\section*{Question}

\textbf{How does a series resistance change the quantised conductance of a filament?}

I am modelling a resistive memory cell: a conducting filament in HfO$_2$, read through an access transistor with a resistance of 3 k$\Omega$. If the filament is a ballistic constriction with $n$ open channels, I expect a conductance $nG_0$, with $G_0=2q^2/h$, and hence a staircase of equal steps. But my current and voltage are those at the outer terminals. Why am I allowed to add an ordinary resistance to that of a conductor in which nothing scatters? What does the staircase look like afterwards, and how do I get $n$ back from it?

\section*{Answer}

The two resistances add when the electrode between filament and lead acts as a reservoir, absorbing electrons and re-emitting them in equilibrium. The terminal conductance is then $nG_0/(1+nG_0R_s)$, where $R_s$ is the resistance of the lead. Its steps shrink as $n$ grows, and it approaches $1/R_s$ from below. All of this follows from the premises below.

\subsection*{1. Conventions and premises}

Let $q>0$ be the elementary charge, so that an electron has charge $-q$. Let $h=2\pi\hbar$ be Planck's constant, $k_B$ Boltzmann's constant and $T$ the temperature. The circuit consists, in this order, of an electrode A, the filament, an electrode B, the lead and an outer terminal C. The lead comprises the access transistor and the wiring. With $\mu_A$, $\mu_B$ and $\mu_C$ the electrochemical potentials of the electrons, the voltages across the filament, the lead and the whole cell are
\begin{equation}
V_f=\frac{\mu_A-\mu_B}{q},\qquad V_s=\frac{\mu_B-\mu_C}{q},\qquad V=V_f+V_s .
\label{eq:volt}
\end{equation}
Take $V>0$. The current $I$ is $q$ times the net number of electrons passing per unit time from A towards C. The conventional current thus runs from C to A, and $I$ is positive. The terminal conductance is $G=I/V$.

\begin{enumerate}
\item[P1.] The state is stationary, and the filament does not change during the read. Electrons move independently in a static potential, and the two spin directions are degenerate. One channel means one transverse mode with both spins.

\item[P2.] The filament is ballistic and has a finite number $M$ of channels. Channel $j$ has a threshold energy $\varepsilon_j$. An electron in it crosses the filament at constant energy with probability one if its energy exceeds $\varepsilon_j$, and is reflected otherwise.

\item[P3.] A and B are reservoirs. Each absorbs the electrons that reach it and emits electrons with no phase relation to those absorbed. The emitted states have the occupation $f(E-\mu_A)$ or $f(E-\mu_B)$, where $f(x)=1/(1+e^{x/k_BT})$ is the Fermi function at a common temperature.

\item[P4.] The filament is on a plateau. At the applied bias, $n$ thresholds lie at least an energy $\Delta$ below all three electrochemical potentials, and the other $M-n$ lie at least $\Delta$ above all three. These channels are called open and closed, respectively.

\item[P5.] The lead is a linear resistor, $V_s=IR_s$, with $R_s>0$ independent of the current and of $n$. No current bypasses the filament or the lead.
\end{enumerate}

The incoherence of the lead is contained in P3: whatever the lead sends back towards the filament is first absorbed in B and then emitted afresh.

\subsection*{2. The current in one channel}

Describe the narrowest part of the filament as a uniform wire with a normalisation length $L$. Channel $j$ has a dispersion $E_j(k)$, even in the wave number $k$, which rises monotonically and without bound from $E_j(0)=\varepsilon_j$. The allowed values of $k$ are spaced by $2\pi/L$. An occupied state carries a particle current $v/L$, where $v=\hbar^{-1}\,dE_j/dk$ is the group velocity.

By P2 nothing is reflected inside the wire or at its exits. The states with $k>0$, moving from A to B, therefore have the occupation set by A. Counting both spins, they carry
\begin{equation}
I_j^{\rightarrow}
=2q\int_0^\infty \frac{L\,dk}{2\pi}\,\frac{1}{L\hbar}\frac{dE_j}{dk}\,f(E_j-\mu_A)
=\frac{2q}{h}\int_{\varepsilon_j}^{\infty} f(E-\mu_A)\,dE .
\label{eq:right}
\end{equation}
The length cancels, and the velocity is absorbed in the change of variable from $k$ to $E$. Each channel thus carries $2/h$ electrons per unit time and unit energy when its states are filled, whatever the shape of its dispersion.

The states with $k<0$ are filled from B and give the same expression with $\mu_B$. The net current is the difference,
\begin{equation}
I_j=\frac{2q}{h}\int_{\varepsilon_j}^{\infty}\bigl[f(E-\mu_A)-f(E-\mu_B)\bigr]\,dE .
\label{eq:net}
\end{equation}
To evaluate it without expanding in the bias, write the bracket as an integral over the electrochemical potential:
\begin{equation}
f(E-\mu_A)-f(E-\mu_B)=\int_{\mu_B}^{\mu_A}\bigl[-f'(E-\mu)\bigr]\,d\mu .
\end{equation}
The integrand has one sign, so the two integrations may be exchanged. Since $f$ vanishes at infinity, the integral of $-f'(E-\mu)$ over $E$ from $\varepsilon_j$ upwards is $f(\varepsilon_j-\mu)$. With $\mu_A-\mu_B=qV_f$, equation \eqref{eq:net} becomes
\begin{equation}
I_j=G_0\,w_j\,V_f,\qquad G_0=\frac{2q^2}{h},\qquad
w_j=\frac{1}{\mu_A-\mu_B}\int_{\mu_B}^{\mu_A} f(\varepsilon_j-\mu)\,d\mu .
\label{eq:weight}
\end{equation}
The weight $w_j$ is the occupation at the threshold, averaged over the bias window. It lies between zero and one.

\subsection*{3. The conductance of the filament}

Summing over the channels gives
\begin{equation}
I=\nu\,G_0V_f,\qquad \nu=\sum_{j=1}^{M}w_j .
\label{eq:nu}
\end{equation}
The Fermi function satisfies $f(x)<e^{-x/k_BT}$ and $1-f(x)=f(-x)<e^{x/k_BT}$. For an open channel, P4 gives $\varepsilon_j-\mu\le-\Delta$ throughout the window, so $1-w_j<e^{-\Delta/k_BT}$. For a closed channel it gives $\varepsilon_j-\mu\ge\Delta$, so $w_j<e^{-\Delta/k_BT}$. Each of the $M$ weights is therefore within $e^{-\Delta/k_BT}$ of one or of zero, and
\begin{equation}
|\nu-n|<\eta,\qquad \eta=M\,e^{-\Delta/k_BT}.
\label{eq:eta}
\end{equation}
In the plateau limit $\eta\to0$ we obtain the Landauer conductance of $n$ open channels,
\begin{equation}
I=nG_0V_f .
\label{eq:landauer}
\end{equation}

For $n\ge1$ the filament thus has the finite resistance $1/(nG_0)$, although nothing scatters in it. The resistance arises because a finite number of channels, each carrying $2/h$ electrons per unit time and energy, connects two reservoirs whose electrochemical potentials differ by $qV_f$. The crossing is elastic, so the power $IV_f$ is released in the reservoirs. The voltage in \eqref{eq:landauer} is the one between A and B, and it differs from the terminal voltage by $V_s$.

\subsection*{4. Adding the lead}

By P3, the state of B at the given temperature is specified by the single number $\mu_B$. The filament current depends on it through $V_f$, and the lead current through $V_s=V-V_f$. In a stationary state no charge accumulates in B, so the two currents are equal:
\begin{equation}
nG_0V_f=\frac{V-V_f}{R_s}.
\label{eq:balance}
\end{equation}
This linear equation fixes $\mu_B$. Its solution is
\begin{equation}
V_f=\frac{V}{1+nG_0R_s},\qquad V_s=\frac{nG_0R_s}{1+nG_0R_s}\,V .
\label{eq:divider}
\end{equation}
Inserting $V_f$ in \eqref{eq:landauer} and dividing by $V$ gives the terminal conductance on the $n$th plateau:
\begin{equation}
\boxed{\,G_n=\frac{nG_0}{1+nG_0R_s}\,}
\label{eq:main}
\end{equation}
For $n\ge1$ the same result reads
\begin{equation}
R_n\equiv\frac{1}{G_n}=\frac{1}{nG_0}+R_s .
\label{eq:res}
\end{equation}
The filament keeps its conductance $nG_0$. The terminal conductance is smaller because the filament receives the fraction $1/(1+nG_0R_s)$ of the applied voltage.

Define the dimensionless lead resistance $r=G_0R_s$. At finite $\eta$ the same algebra, started from \eqref{eq:nu}, gives \eqref{eq:main} with $n$ replaced by the value of $\nu$ at the operating point. Subtracting the two expressions and using \eqref{eq:eta},
\begin{equation}
|G-G_n|=\frac{G_0\,|\nu-n|}{(1+\nu r)(1+nr)}<\eta\,G_0 .
\label{eq:error}
\end{equation}
Equation \eqref{eq:main} therefore holds under P1--P5 with an error below $\eta G_0$, at any bias for which those premises are met.

\subsection*{5. Incoherence without a middle reservoir}

The same form follows if the electrons keep their energy in B but lose their phase and are spread evenly over its channels. For this section, make C a reservoir and replace B by a region with $N\ge n$ channels. Let the lead be an elastic scatterer that transmits a fraction $\tau$ of the flux arriving from either side, with $0<\tau<1$, and let $N$ and $\tau$ be independent of energy and of $n$. Assume that the flux in B is spread evenly over the $N$ channels on each passage. Assume also that the interference terms between different paths average to zero, so that their probabilities add. Work in the plateau limit.

Measure flux per unit energy in units of $2/h$. Filled states in A then inject a flux $n$ into B. At the lead, the fraction $\tau$ passes and the fraction $1-\tau$ turns back. Of the flux that returns to the filament, the fraction $n/N$ finds an open channel and escapes to A, while $1-n/N$ is reflected towards the lead again. Each round trip thus multiplies the flux by $(1-\tau)(1-n/N)$, which is less than one. The total transmission is the sum over the number $m$ of round trips:
\begin{equation}
\mathcal T=n\tau\sum_{m=0}^{\infty}\Bigl[(1-\tau)\Bigl(1-\frac nN\Bigr)\Bigr]^m
=\frac{n\tau}{\tau+(1-\tau)\,n/N}.
\label{eq:series}
\end{equation}
In the opposite direction, a flux $N\tau$ enters B from C and the fraction $n/N$ of it leaves through the filament at the first attempt. The prefactor is again $n\tau$ and the round-trip factor is unchanged, so the transmission is the same.

The net current is therefore $2q\mathcal T/h$ times the energy integral of $f(E-\mu_A)-f(E-\mu_C)$. That integral equals $qV$, and so $G=G_0\mathcal T$. Inverting \eqref{eq:series} for $n\ge1$ gives
\begin{equation}
\frac1G=\frac{1}{nG_0}+\frac{1-\tau}{N\tau G_0}.
\label{eq:elastic}
\end{equation}
This is \eqref{eq:res} with $R_s=(1-\tau)/(N\tau G_0)$, which is independent of $n$. Placed by itself between two reservoirs, the lead would have the resistance $1/(N\tau G_0)=R_s+1/(NG_0)$. In this version, then, $R_s$ is the resistance of the lead less that of its $N$ channels when fully open. With $R_s$ so defined, the formulas for $G_n$, the steps and the recovery of $n$ hold in this version too, in the plateau limit and for channel numbers up to $N$. The limits $n\to\infty$ below refer to the reservoir version, with $M\ge n$ growing along with $n$.

\subsection*{6. The shape of the staircase}

\textbf{Shift.} By \eqref{eq:main}, the $n$th plateau lies below its unloaded value by
\begin{equation}
nG_0-G_n=G_0\,\frac{n^2r}{1+nr}.
\label{eq:shift}
\end{equation}
The relative shift is $nr/(1+nr)$, which by \eqref{eq:divider} is the share of the voltage taken by the lead. It passes one half at
\begin{equation}
n^*=\frac1r=\frac{1}{G_0R_s},
\label{eq:nstar}
\end{equation}
where, with $n$ treated as continuous, filament and lead have equal resistances.

\textbf{Steps.} Opening one more channel raises the conductance by $S_n=G_{n+1}-G_n$. Over a common denominator the numerator is $(n+1)(1+nr)-n[1+(n+1)r]=1$, so
\begin{equation}
S_n=\frac{G_0}{(1+nr)\,[1+(n+1)r]}.
\label{eq:step}
\end{equation}
The first step, $S_0=G_0/(1+r)$, is already smaller than $G_0$. Each later step is smaller than the one before, because
\begin{equation}
\frac{S_{n+1}}{S_n}=\frac{1+nr}{1+(n+2)r}<1 .
\end{equation}
As $n\to\infty$, the product $n^2S_n$ tends to $G_0/r^2$, so the steps fall off as the inverse square of the channel number.

\textbf{Saturation.} The distance from the conductance of the lead is
\begin{equation}
\frac1{R_s}-G_n=\frac{1}{R_s\,(1+nr)} .
\label{eq:sat}
\end{equation}
It is positive for every $n$ and tends to zero as $n\to\infty$. Hence $G_n$ rises monotonically towards $1/R_s=n^*G_0$ and stays below it at every finite $n$. Since the conductance is zero with no channel open, the sum of the steps telescopes to this same limit.

\textbf{Resolvable steps.} Suppose that a read at voltage $V$ distinguishes two states when their currents differ by at least $\delta I$. The step from $n$ to $n+1$ is resolved if $VS_n\ge\delta I$. With $K=G_0V/\delta I$, equation \eqref{eq:step} turns this condition into
\begin{equation}
(1+nr)\,[1+(n+1)r]=\Bigl[1+\Bigl(n+\frac12\Bigr)r\Bigr]^2-\frac{r^2}{4}\le K .
\end{equation}
The quantity in the squared bracket is positive, so taking the root gives
\begin{equation}
n\le n_c,\qquad n_c=\frac{\sqrt{K+r^2/4}-1}{r}-\frac12 .
\label{eq:nc}
\end{equation}
If $K<1+r$, then $n_c$ is negative and no step is resolved. Otherwise the last resolved step starts from the integer part of $n_c$, or from $M-1$ if that is smaller.

\subsection*{7. Getting the channel number back}

Solving \eqref{eq:res} for $n$ gives
\begin{equation}
n=\frac{1}{G_0\,(1/G-R_s)}=\frac{G}{G_0\,(1-GR_s)} .
\label{eq:invert}
\end{equation}
The correction is thus a subtraction of resistances, and it restores equal steps. Differentiating, $dn=n^2G_0\,(dG/G^2+dR_s)$, or
\begin{equation}
\frac{dn}{n}=(1+nr)\,\frac{dG}{G}+nr\,\frac{dR_s}{R_s}.
\label{eq:sens}
\end{equation}
To first order, a relative error in $G$ is magnified by $1+nr$, and one in $R_s$ is multiplied by $nr$.

A finite error in $R_s$ can be treated directly. If $R_s+\delta R$ is subtracted in place of $R_s$, equation \eqref{eq:invert} returns $n'=n/(1-nG_0\,\delta R)$. This reaches $n+1/2$ at $nG_0\,\delta R=1/(2n+1)$, and $n-1/2$ at $nG_0\,\delta R=-1/(2n-1)$. It is monotonic between these two points, and the first is the nearer to zero. Rounding $n'$ therefore gives the right integer provided that
\begin{equation}
|\delta R|<\frac{1}{n(2n+1)\,G_0}.
\label{eq:tol}
\end{equation}

If $R_s$ is unknown, two plateaus that differ by one channel determine it. By \eqref{eq:res}, the lead shifts every plateau by the same amount on a resistance scale, so it drops out of the difference $D=R_n-R_{n+1}=1/[n(n+1)G_0]$. The positive root of this quadratic equation for $n$, followed by \eqref{eq:res}, gives
\begin{equation}
n=\frac12\left(\sqrt{1+\frac{4}{G_0D}}-1\right),\qquad R_s=R_n-\frac{1}{nG_0}.
\end{equation}

\subsection*{8. The HfO$_2$ cell}

Model your cell by P1--P5, with the access transistor as the whole lead, $R_s=$ 3 k$\Omega$. Take a read voltage of 50 mV and a temperature of 300 K. Assume a current resolution $\delta I=$ 0.5 $\mu$A, a filament with $M=$ 12 channels, and a margin $\Delta=$ 0.2 eV in each of its states. These three values are assumed parameters, and the results that rest on them belong to the model and not to HfO$_2$ as a material.

The conductance quantum is $G_0=$ 77.48 $\mu$S, so that $1/G_0=$ 12.91 k$\Omega$ and $r=$ 0.2324. The conductance stays below $1/R_s=$ 333 $\mu$S, which is 4.30 times $G_0$. By \eqref{eq:error}, thermal occupation moves each plateau by less than $\eta G_0$, with $\eta=$ 0.52\,\%. Equations \eqref{eq:main}, \eqref{eq:divider} and \eqref{eq:step} give the following values, in which $S_n$ is the step from $n$ to $n+1$.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$n$ & $G_n$ ($\mu$S) & $G_n/G_0$ & $V_f/V$ & $S_n/G_0$ & $VS_n$ ($\mu$A)\\
\hline
1 & 62.9 & 0.811 & 0.811 & 0.554 & 2.15\\
2 & 106 & 1.37 & 0.683 & 0.402 & 1.56\\
3 & 137 & 1.77 & 0.589 & 0.305 & 1.18\\
4 & 161 & 2.07 & 0.518 & 0.240 & 0.928\\
5 & 179 & 2.31 & 0.462 & 0.193 & 0.748\\
6 & 194 & 2.51 & 0.418 & 0.159 & 0.616\\
7 & 206 & 2.66 & 0.381 & 0.133 & 0.516\\
8 & 217 & 2.80 & 0.350 & 0.113 & 0.438\\
9 & 226 & 2.91 & 0.323 & 0.0973 & 0.377\\
10 & 233 & 3.01 & 0.301 & 0.0846 & 0.328\\
\hline
\end{tabular}
\end{center}

The first plateau already lies 18.9\,\% below $G_0$. From $n=5$ on, the transistor takes more than half of the read voltage. Without the transistor every current step would be $G_0V=$ 3.87 $\mu$A. With it, $K=$ 7.75 in \eqref{eq:nc} gives $n_c=$ 7.18, so the last resolved step leads from 7 to 8 open channels.

The terminal conductance $G_n/G_0$ from \eqref{eq:main} is plotted against $n$, without the transistor and with $R_s=$ 3 k$\Omega$, each plateau being drawn as a flat segment centred on its integer. The equal steps of the filament alone turn into steps that shrink as $n$ grows, and the staircase stays below the limit $1/R_s$ at 4.30 times $G_0$. It passes half of this limit near $n^*$, beyond which the transistor takes most of the voltage, and with ten channels it has reached only 3.01 times $G_0$.

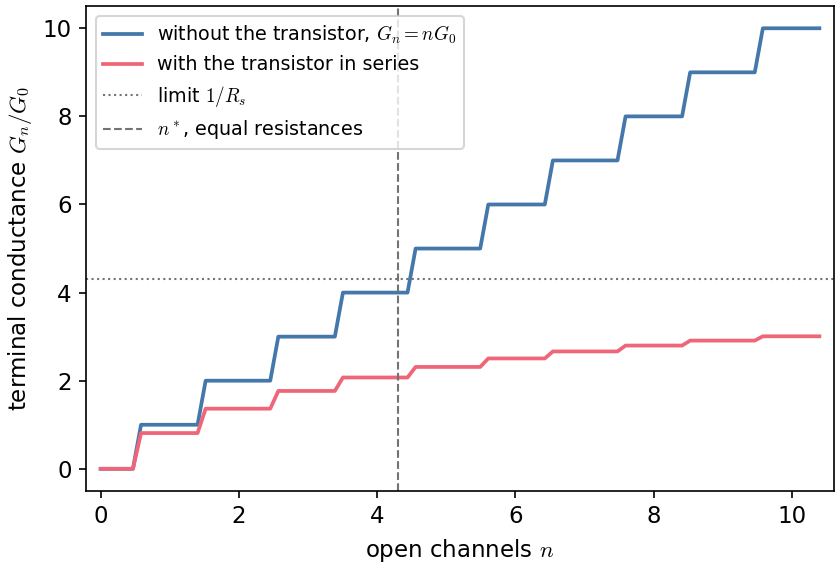

The plateaus with four and ten channels lie at 2.07 and 3.01 times $G_0$. Rounding the uncorrected $G/G_0$ would assign them two and three channels, so a terminal conductance close to a multiple of $G_0$ does not by itself identify $n$. If $G$ is known without error, equation \eqref{eq:invert} recovers the right numbers. By \eqref{eq:tol}, it is then sufficient to know the resistance of the transistor to within 359 $\Omega$, or 12\,\%, for four channels, and to within 61.5 $\Omega$, or 2.0\,\%, for ten.